OCCUPATION OF A CENTRE WITH SEVERAL CHARGE STATES: COMMENTS ON TWO LINES

Line A. fⱼ = Nⱼ/Nₜ = gⱼ exp[(j EF − Eⱼ)/kT] / Z, where Z = Σᵢ gᵢ exp[(i EF − Eᵢ)/kT].

Line B. Nⱼ₊₁/Nⱼ = (gⱼ₊₁/gⱼ) exp[(EF − E(j+1/j))/kT], where E(j+1/j) = Eⱼ₊₁ − Eⱼ.

Here Nₜ is the density of identical centres, Nⱼ the density of those that hold j electrons, EF the Fermi level, k the Boltzmann constant and T the temperature.

THE SYMBOLS

[1] At "j electrons". The count starts from the emptiest charge state considered, so j runs over 0, 1, …, m. The worked example is a model of zinc in silicon as a double acceptor: m = 2, and the charge of the centre is −je, with e the elementary charge. Thus j = 0 is neutral, j = 1 is singly negative and j = 2 is doubly negative.

[2] At "Eⱼ". This is the total energy of the centre with j electrons, including the repulsion between them. It is not the energy of the j-th orbital. The zero of Eⱼ is tied to the zero of EF: if all one-electron energies are raised by δ, then EF becomes EF + δ and Eⱼ becomes Eⱼ + jδ, so that j EF − Eⱼ keeps its value. A constant added to all Eⱼ alike cancels between numerator and Z. The example uses both freedoms: energies are measured from the valence band edge, and E₀ = 0.

[3] At "E(j+1/j)". With E₀ = 0 the definitions give E₁ = E(1/0) and E₂ = E(1/0) + E(2/1). The model takes the assumed values E(1/0) = 0.30 eV and E(2/1) = 0.60 eV, hence E₂ = 0.900 eV. Entering E(2/1) in line A where E₂ belongs would multiply N₂/N₁ by exp[E(1/0)/kT], which is 1.10 × 10⁵ at 300 K.

[4] At "gⱼ". This is the number of distinct quantum states of the centre that hold j electrons and have the total energy Eⱼ. A factor common to all gⱼ cancels, so ratios of the counts suffice. For the model, assume four one-hole states of equal energy, and assume that a centre with j electrons has 2 − j holes in them, every pair of holes having the same energy. The number of ways to place the holes gives g₀ = 6, g₁ = 4 and g₂ = 1.

FIRST ROUTE: COUNTING THE STATES OF THE RESERVOIR

[5] At "Z": where the weights come from. Take one centre and the rest of the crystal, called the reservoir. Together they are isolated, with total energy W and M electrons. Their coupling is weak enough for the energies to add. The postulate of statistical mechanics gives every joint quantum state of this whole the same probability.

Now fix one quantum state s of the centre, with j electrons and energy Eₛ. The reservoir then has energy W − Eₛ and M − j electrons. If Ω(W, M) is the number of reservoir states, the probability of s is

Pₛ ∝ Ω(W − Eₛ, M − j).

[6] From the count to the exponential. The entropy of the reservoir is S = k ln Ω. Temperature and Fermi level are defined by its derivatives:

∂S/∂W = 1/T at fixed M, and ∂S/∂M = −EF/T at fixed W.

Expanding the logarithm to first order gives

ln Ω(W − Eₛ, M − j) = ln Ω(W, M) − Eₛ/kT + j EF/kT.

The two minus signs in front of j, one from M − j and one from the definition of EF, combine to a plus. That is why EF enters with +j and the energy with a minus sign.

[7] Why the expansion may stop there. Let the entropy be extensive and smooth: a reservoir λ times as large, at the same energy and electron number per volume, has λ times the entropy. First derivatives of S are then independent of λ, while second derivatives fall as 1/λ. Since Eₛ and j stay fixed as λ grows, the second-order terms vanish in the limit of a large reservoir, and higher terms fall faster still.

[8] A reservoir that can be counted. Let M electrons sit on L sites of zero energy, and let the remaining degrees of freedom contribute a factor W^L. Then

Ω(W, M) = W^L · L! / [M! (L − M)!].

The definitions in [6] give W = LkT and, for large L, M/(L − M) = exp(EF/kT). If the centre takes one electron and the energy E, the count changes by the factor

Ω(W − E, M − 1)/Ω(W, M) = [1 − E/(LkT)]^L · M/(L − M + 1).

As L → ∞ at fixed T and fixed M/L, the first factor tends to exp(−E/kT) and the second to exp(EF/kT). Their product is exp[(EF − E)/kT], as [6] requires for j = 1.

[9] From one quantum state to one charge state. The term ln Ω(W, M) is common to all s. After normalisation,

Pₛ = exp[(j EF − Eₛ)/kT] / Z, with Z the sum of the numerators over all s.

There are gⱼ states with j electrons and energy Eⱼ, all with the same Pₛ. Their sum is the fraction fⱼ of line A, and grouping the terms of Z in the same way gives the denominator of line A.

[10] From one centre to a density. Let the centres have no mutual interaction, apart from sharing the reservoir. Their energies and electron numbers then add, so the weight of a joint state is a product of one factor per centre. Each centre therefore has the distribution Pₛ, and the mean density in charge state j is Nⱼ = Nₜ fⱼ.

[11] Line B from line A. Dividing fⱼ₊₁ by fⱼ removes Z. The exponents differ by

[(j + 1) EF − Eⱼ₊₁] − [j EF − Eⱼ] = EF − (Eⱼ₊₁ − Eⱼ),

and the prefactors leave gⱼ₊₁/gⱼ. This is line B, which completes the first route.

SECOND ROUTE: BALANCING CAPTURE AND EMISSION

[12] The process. This route follows jumps of the centre and makes no count of reservoir states. Let a be a quantum state with j electrons and energy Eₐ, and b one with j + 1 electrons and energy E_b. In a capture, an electron leaves a band state of energy ε and the centre goes from a to b. The energy difference is passed to lattice vibrations. Emission is the reverse. The band electrons have the Fermi–Dirac occupation

F = 1/{exp[(ε − EF)/kT] + 1},

and a vibration of quantum ħω has the Bose–Einstein mean number

n = 1/[exp(ħω/kT) − 1].

[13] Capture that releases energy. Suppose ε + Eₐ − E_b is positive and is carried off by quanta in one or more distinct vibrational modes. By Fermi's golden rule, the forward and the reverse jump contain the same squared matrix element, because the coupling operator is Hermitian. Call the common factor A. Capture needs a filled band state and creates a quantum in each mode; emission needs an empty band state and removes those quanta:

capture rate = A F Π(n + 1),
emission rate = A (1 − F) Π n,

where Π runs over the modes involved.

[14] The ratio of the two rates. From the two occupation laws,

(1 − F)/F = exp[(ε − EF)/kT] and n/(n + 1) = exp(−ħω/kT).

The quanta add up to ε + Eₐ − E_b, so

emission rate / capture rate = exp[(ε − EF)/kT] · exp[−(ε + Eₐ − E_b)/kT] = exp[(E_b − Eₐ − EF)/kT].

The band energy ε has dropped out.

[15] Capture that costs energy. If ε lies below E_b − Eₐ, as for an electron taken from the valence band in the example, capture removes quanta and emission creates them. The factors n and n + 1 change places, and the quanta now add up to E_b − Eₐ − ε. The ratio becomes

exp[(ε − EF)/kT] · exp[(E_b − Eₐ − ε)/kT] = exp[(E_b − Eₐ − EF)/kT],

the same as before. Conduction and valence band thus demand the same ratio, and so does every combination of modes. Let C be the capture rate from a to b summed over all such channels, and R the summed emission rate from b to a. Then

R = C exp[(E_b − Eₐ − EF)/kT].

[16] A distribution that stands still. Try the probabilities

Pₐ = c exp[(j EF − Eₐ)/kT], P_b = c exp[((j + 1) EF − E_b)/kT],

with one constant c for all states. Multiplying P_b by R gives

P_b R = c C exp[((j + 1) EF − E_b + E_b − Eₐ − EF)/kT] = c C exp[(j EF − Eₐ)/kT] = Pₐ C.

The flow from a to b equals the flow from b to a on each link separately, so no probability changes with time.

[17] No other distribution stands still. Let Q be any stationary distribution, and write Qₐ = uₐPₐ. The net flow from a to b is K(uₐ − u_b), where K = PₐC = P_bR is positive on each link. In the stationary state, the net flows out of a add up to zero:

Σ_b K(uₐ − u_b) = 0.

Choose for a the state with the largest u. Then no term of the sum is negative, so each term is zero, and all states linked to a have the same u. Repeating the step from those states carries the value along the links. If the links join all states of the centre, u is the same everywhere, and normalisation makes Q equal to P.

[18] Summing over the states. Since Pₐ depends on a through its energy and electron number, the gⱼ states at energy Eⱼ are equally occupied. Their sum is c gⱼ exp[(j EF − Eⱼ)/kT]. Requiring that the fractions add up to one gives c = 1/Z, which is line A. The ratio of neighbouring sums is line B. The degeneracy ratio in line B therefore arises from the number of states between which jumps take place, even when the individual factors A differ from link to link.

WHAT EACH ROUTE ASSUMES

[19] Common to both. The crystal is in thermal equilibrium, with one temperature and one Fermi level. The centre has a finite set of discrete states, each with a definite electron number. The centres do not interact with one another, so Eⱼ does not depend on the charge of the neighbours. The energies of centre and surroundings add.

[20] The first route. It assumes equal probability for all joint states of the isolated whole, and a reservoir that is large, with smooth and extensive entropy. It makes no use of free band electrons, of harmonic vibrations or of any particular way in which electrons reach the centre.

[21] The second route. It assumes Fermi–Dirac occupation for the band states, Bose–Einstein occupation for the vibrations, and jumps slow enough for the golden rule. It also assumes that each jump moves one electron and exchanges quanta in distinct modes, and that the links join all states of the centre. It does not postulate equal probability for the degenerate states of the centre; [18] derives it. The statistics of the baths are its input, whereas the first route obtains the statistics of the centre from a count.

WHAT THE TWO LINES IMPLY FOR THE MODEL

[22] At "EF − E(j+1/j)": where two charge states are equally frequent. Setting the ratio in line B to one gives

EF = E(j+1/j) + kT ln(gⱼ/gⱼ₊₁).

At 300 K, where kT is 25.9 meV, the crossing of j = 0 and j = 1 lies 10.5 meV above E(1/0). That of j = 1 and j = 2 lies 35.8 meV above E(2/1). A transition level as defined in line B is thus a difference of energies, and coincides with the crossing if the two counts are equal.

Both crossings lie above their transition levels, the second by more than the first, as the plot of the fractions fⱼ from line A against EF shows. The temperature is held at 300 K, the transition levels at 0.30 eV and 0.60 eV (vertical lines), and the counts at g₀ = 6, g₁ = 4 and g₂ = 1. Between the two crossings, nearly all centres are singly negative over a wide range of EF.

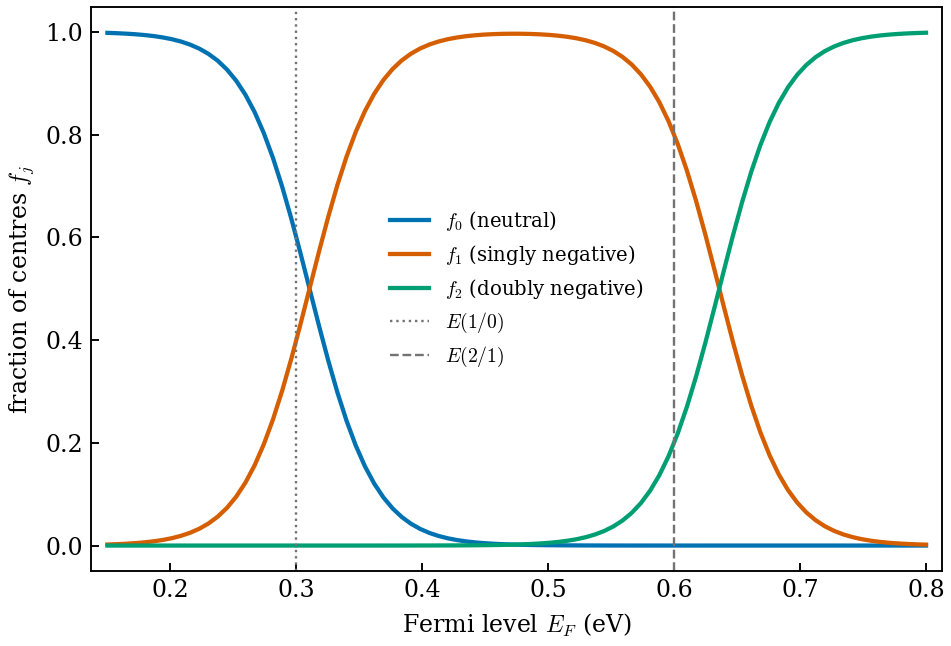

[23] The largest share of the middle state. Put U = E(2/1) − E(1/0). Line B, used twice, gives

(f₀/f₁)(f₂/f₁) = (g₀g₂/g₁²) exp(−U/kT),

which does not contain EF. The sum of two positive numbers with a fixed product is smallest when they are equal. Since 1/f₁ = 1 + f₀/f₁ + f₂/f₁, the fraction f₁ is largest when f₀ = f₂, that is, at

EF = [E(1/0) + E(2/1)]/2 + (kT/2) ln(g₀/g₂).

There f₁ = 1/(1 + 2ρ), with ρ = [√(g₀g₂)/g₁] exp(−U/2kT). In the model this maximum lies at 0.473 eV, and the other two charge states together hold 0.369 percent of the centres.

[24] When the middle state can lead. At the maximum both neighbours have the share ρf₁. At any other EF one of the two ratios f₀/f₁ and f₂/f₁ exceeds ρ, because their product is fixed. So j = 1 is the most frequent state at some Fermi level if and only if ρ < 1, or U > kT ln(g₀g₂/g₁²). For the assumed counts the right side is −25.4 meV. The middle state can therefore lead even for a slightly negative U.

[25] One double acceptor or two single ones? With E₀ = 0 and x = exp(EF/kT), the partition sum is

Z/g₀ = 1 + ax + bx², where a = (g₁/g₀) exp(−E₁/kT) and b = (g₂/g₀) exp(−E₂/kT).

It can be written as (1 + αx)(1 + α′x) with α + α′ = a and αα′ = b. Both factors are real and positive if a² ≥ 4b, which means U ≥ kT ln(4g₀g₂/g₁²). The model satisfies this, since the right side is 10.5 meV and U is 300 meV. The mean electron number is then

⟨j⟩ = αx/(1 + αx) + α′x/(1 + α′x),

a sum of two Fermi functions with levels −kT ln α = 0.3105 eV and −kT ln α′ = 0.6358 eV. The fractions agree as well: f₁ = (α + α′)x/[(1 + αx)(1 + α′x)] is the probability that exactly one of two independent sites is filled. Under this condition, charge fractions measured against EF at one temperature cannot tell the double acceptor from such a pair. The two equivalent levels depend on T through α and α′, even if E₁ and E₂ do not.

[26] At "gⱼ", once more: excited states. Both routes give the probability of a single quantum state, so further levels are included by replacing gⱼ exp(−Eⱼ/kT) with the sum of exp(−Eₛ/kT) over all states with j electrons. As an example, let the single hole of j = 1 have two further states, at an assumed excitation energy Δ equal to the spin-orbit splitting of the silicon valence band, 0.044 eV (compiled value, Ioffe Institute NSM archive). Then g₁ = 4 is replaced by 4 + 2 exp(−Δ/kT) = 4.36. With the single state of j = 2 unchanged, the crossing of j = 1 and j = 2 moves up by 2.26 meV. The remaining comments return to g₁ = 4.

[27] At "EF": how the Fermi level is found. Lines A and B take EF as given; charge neutrality supplies it. Let shallow donors contribute a fixed density N_D of single positive charges. Since a centre with j electrons has charge −je, neutrality reads

N_D + p = n + Nₜ⟨j⟩, with ⟨j⟩ = f₁ + 2f₂.

For the band electrons and holes take the Boltzmann forms n = N_C exp[−(E_g − EF)/kT] and p = N_V exp(−EF/kT). The gap is E_g = 1.12 eV (compiled value at 300 K, Wing 2021). The effective densities are assumed to be N_C = 3 × 10¹⁹ cm⁻³ and N_V = 2 × 10¹⁹ cm⁻³.

[28] A compensated sample. Let Nₜ = 10¹⁶ cm⁻³ and N_D = 1.5 × 10¹⁶ cm⁻³. If n, p and f₀ are dropped, then f₁ + f₂ = 1 and neutrality gives f₂ = N_D/Nₜ − 1. With these densities f₁ = f₂ = 1/2, and line B yields

EF = E(2/1) + kT ln(g₁/g₂) = 0.6358 eV.

Solving the full neutrality condition, with all terms kept, gives EF = 0.6358 eV and n = 2.21 × 10¹¹ cm⁻³. Without the centres, neutrality would read n = N_D + p, so n would exceed N_D. The double acceptor has thus lowered n to less than a thousandth of the donor density.

[29] What the degeneracy does to n. In the simplified solution of [28], exp(EF/kT) is proportional to g₁/g₂, and so is n. Setting both counts to one would therefore lower the predicted n by a factor of four, with the same transition levels and the same doping.